\section*{Manganese threshold for silicate formation}

\textbf{Premises.} A Cu--Mn alloy touches SiO$_2$ at $400\,^\circ\mathrm{C}$, i.e. $T=(400+273.15)\ \mathrm{K}=673.15\ \mathrm{K}$, and standard pressure. The reaction considered is
\begin{equation}
2\,\mathrm{Mn}+2\,\mathrm{SiO_2}\rightarrow\mathrm{Mn_2SiO_4}+\mathrm{Si}.
\label{eq:reaction}
\end{equation}
\begin{itemize}
\item Both oxide phases are pure solids with activity 1.
\item $a_{\mathrm{Mn}}$ and $a_{\mathrm{Si}}$ refer to the pure stable solids at $T$.
\item $\Delta G^\circ$ is per mole of reaction \eqref{eq:reaction}, hence per two moles of Mn. The model assumes $\Delta G^\circ=+80\ \mathrm{kJ\,mol^{-1}}$.
\item Interfacial energy, strain and silicide formation are left out of the model.
\item Silicon saturation means $a_{\mathrm{Si}}=1$.
\end{itemize}

\subsection*{Wrong attempt}

The silicate forms if $\Delta G<0$:
\begin{equation}
\Delta G^\circ+RT\ln\frac{a_{\mathrm{Si}}}{a_{\mathrm{Mn}}^{2}}<0.
\label{eq:start}
\end{equation}
Referred to one Mn atom, this is taken to read
\begin{equation}
\Delta G^\circ+\tfrac12RT\ln a_{\mathrm{Si}}-RT\ln a_{\mathrm{Mn}}<0
\qquad\text{(wrong)},
\label{eq:fault}
\end{equation}
which gives
\begin{equation}
a_{\mathrm{Mn}}>a_{\mathrm{Si}}^{1/2}\exp\!\left(\frac{\Delta G^\circ}{RT}\right)
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
At silicon saturation the wrong threshold is $1.61 \times 10^{6}$.

\subsection*{Symptom}

At a threshold, $\Delta G$ must vanish. Inserting the limit from \eqref{eq:wrong} into the left side of \eqref{eq:start} gives instead
\begin{equation}
\Delta G=\Delta G^\circ+RT\ln a_{\mathrm{Si}}
-\left(RT\ln a_{\mathrm{Si}}+2\Delta G^\circ\right)=-\Delta G^\circ\neq0 .
\end{equation}

\subsection*{Faulty line}

Line \eqref{eq:fault}. Both logarithmic terms were divided by two, but $\Delta G^\circ$ was not. It still belongs to two Mn atoms.

\subsection*{Mended derivation}

With $\mu_i=\mu_i^\circ+RT\ln a_i$,
\begin{equation}
\begin{aligned}
\Delta G&=\mu_{\mathrm{Mn_2SiO_4}}+\mu_{\mathrm{Si}}
-2\mu_{\mathrm{Mn}}-2\mu_{\mathrm{SiO_2}}\\
&=\Delta G^\circ+RT\ln a_{\mathrm{Si}}-2RT\ln a_{\mathrm{Mn}} .
\end{aligned}
\end{equation}
Set $\Delta G<0$ and divide every term by two:
\begin{equation}
\tfrac12\Delta G^\circ+\tfrac12RT\ln a_{\mathrm{Si}}-RT\ln a_{\mathrm{Mn}}<0 .
\end{equation}
Hence
\begin{equation}
\boxed{\,a_{\mathrm{Mn}}>a_{\mathrm{Si}}^{1/2}
\exp\!\left(\frac{\Delta G^\circ}{2RT}\right)}
\label{eq:right}
\end{equation}
At silicon saturation the model threshold is $1270$. It exceeds 1, so an alloy that is not supersaturated with respect to pure Mn cannot form the silicate there.

\textbf{Stopping by released silicon.} At fixed $a_{\mathrm{Mn}}$, condition \eqref{eq:right} fails once $a_{\mathrm{Si}}$ reaches
\begin{equation}
a_{\mathrm{Si}}^{*}=a_{\mathrm{Mn}}^{2}
\exp\!\left(-\frac{\Delta G^\circ}{RT}\right).
\end{equation}
For an assumed $a_{\mathrm{Mn}}=0.01$, $a_{\mathrm{Si}}^{*}=6.20 \times 10^{-11}$. This lies below 1, so the reaction stops before silicon saturation.

\subsection*{Size of the error}

\begin{equation}
\frac{a_{\mathrm{Mn}}^{\mathrm{wrong}}}{a_{\mathrm{Mn}}^{\mathrm{right}}}
=\exp\!\left(\frac{\Delta G^\circ}{2RT}\right)=1270.
\end{equation}
The slip adds $\Delta G^\circ/2=40\ \mathrm{kJ}$ per mole of Mn to the required chemical potential. Both thresholds exceed 1 at saturation, so the verdict there is the same and does not reveal the slip.

Away from saturation the slip can change the verdict: at $a_{\mathrm{Mn}}=1$ the correct threshold allows the silicate up to $a_{\mathrm{Si}}=6.20 \times 10^{-7}$, the wrong one only up to $3.84 \times 10^{-13}$. The figure plots both thresholds against $a_{\mathrm{Si}}$ at $400\,^\circ\mathrm{C}$ with the assumed $\Delta G^\circ=80\ \mathrm{kJ\,mol^{-1}}$; on the logarithmic axes they are parallel lines.

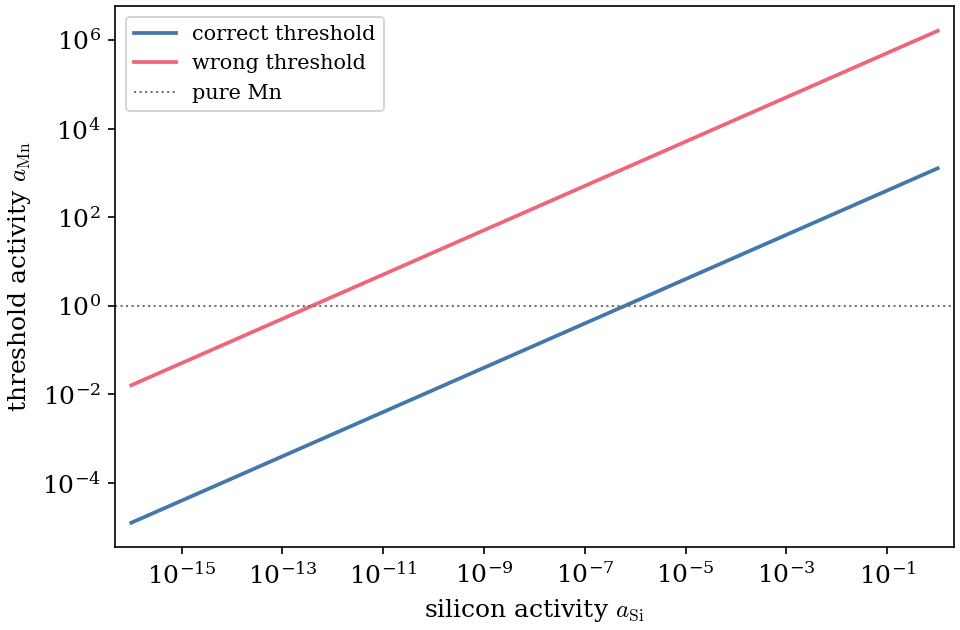

